# Push up, then settle down

Strip a silver atom of all but one electron and ask how tightly that last electron is held. The usual recipe is to guess a shape for the electron's wave, compute the mean energy, and adjust the shape until the energy is as low as it will go.

For so heavy a nucleus, relativity spoils the recipe. Dirac's equation gives the wave two parts, an upper one, $f$, and a lower one, $g$. It also has solutions of negative energy, far below those that describe the electron. An unguarded search for the lowest energy drifts towards them.

James Talman's remedy uses two opposite moves. For each upper part, choose the lower part that makes the energy *highest*. Then choose the upper part that makes this highest value as *low* as possible.

The calculation below does this for a fixed, point-like nucleus of charge $Z=47$. At distance $r$ from it, the upper part follows $rf=r^k e^{-\zeta r}$: $\zeta$ sets how tightly the wave is drawn in, and $k$ its form close to the nucleus. In panel (a), $k$ is held at its exact value, $s=0.939$, and the lower part copies the upper one, apart from a factor for spin and direction, with relative size $\tau$. Energies are in rydbergs (1 Ry = 13.6 eV), counted from the electron's rest energy $M$.

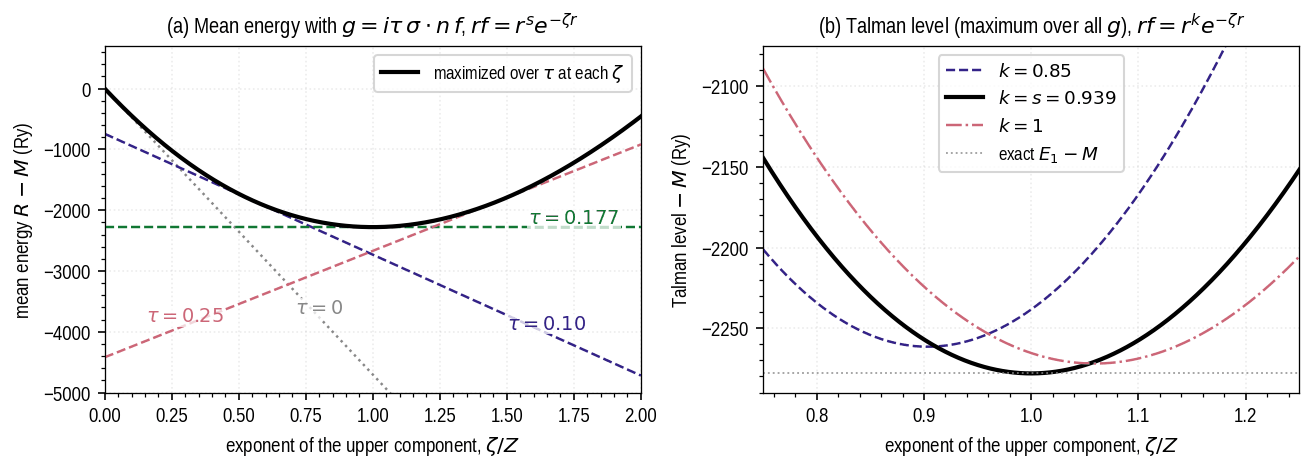

## The first setting: how much lower part?

Follow any dashed line in panel (a). It is straight, so it has no valley to settle in. With $\tau=0.10$, the energy keeps falling as the wave is squeezed. With $\tau=0.25$, it falls as the wave spreads out.

Two effects compete, both growing in proportion to $\zeta$. The pull of the nucleus lowers the energy; the link between the two parts, which carries the energy of motion, raises it. The size of $\tau$ decides which wins.

At the left edge, where the wave is spread infinitely thin, both effects vanish. What remains is the price of having a lower part at all:

$$-2M\,\frac{\tau^2}{1+\tau^2}.$$

For $\tau=0.25$ the fraction is $1/17$. With $2M\approx75\,100$ Ry, the price is about 4420 Ry, which is where the salmon line starts.

The black curve takes the best $\tau$ at every $\zeta$. It rests on top of the whole family of lines, touching each where that line's $\tau$ is the best choice. This bends a set of straight lines into a valley. At the valley floor the black curve is level, so the line it touches there must be level too.

That is the green line, and its height is the exact energy of the electron's lowest state. Since it never leaves its starting height, the formula above gives this energy as well: put in $\tau=0.177$ and compare with the axis. Once the two competing effects cancel, the share of the lower part fixes the energy, whatever the size of the wave.

## The other two: reach and form

Panel (b) lets the lower part take any form at all when the energy is pushed up. Now only the upper part can be wrong, and a wrong one can never give an energy below the exact value. Each curve stays on or above the dotted line, so lower always means closer.

The three valleys have their floors at different $\zeta$, but they share something. For these waves, the average of $1/r$ over the upper part is $\zeta/k$. Read off the floor of the dark blue curve, near $\zeta/Z=0.90$, and divide by $k=0.85$: the result is 1.06. The black curve gives $1.00/0.939\approx1.06$. For the salmon curve $k=1$, so the position of its floor is already the answer. When $k$ is wrong, $\zeta$ shifts to keep the average closeness to the nucleus almost unchanged.

This repair is worth having, but it is partial. At $\zeta=Z$ the salmon curve lies about 13 Ry above the dotted line; at its own floor, about 6 Ry. Retuning $\zeta$ removes roughly half the error, and the rest belongs to the form.

The settings therefore have to be judged together. Draw a vertical line at $\zeta/Z=0.85$ and see which curve is lowest there. Then compare the three floors: the winner at that fixed $\zeta$ finishes last once each curve is allowed its own best value.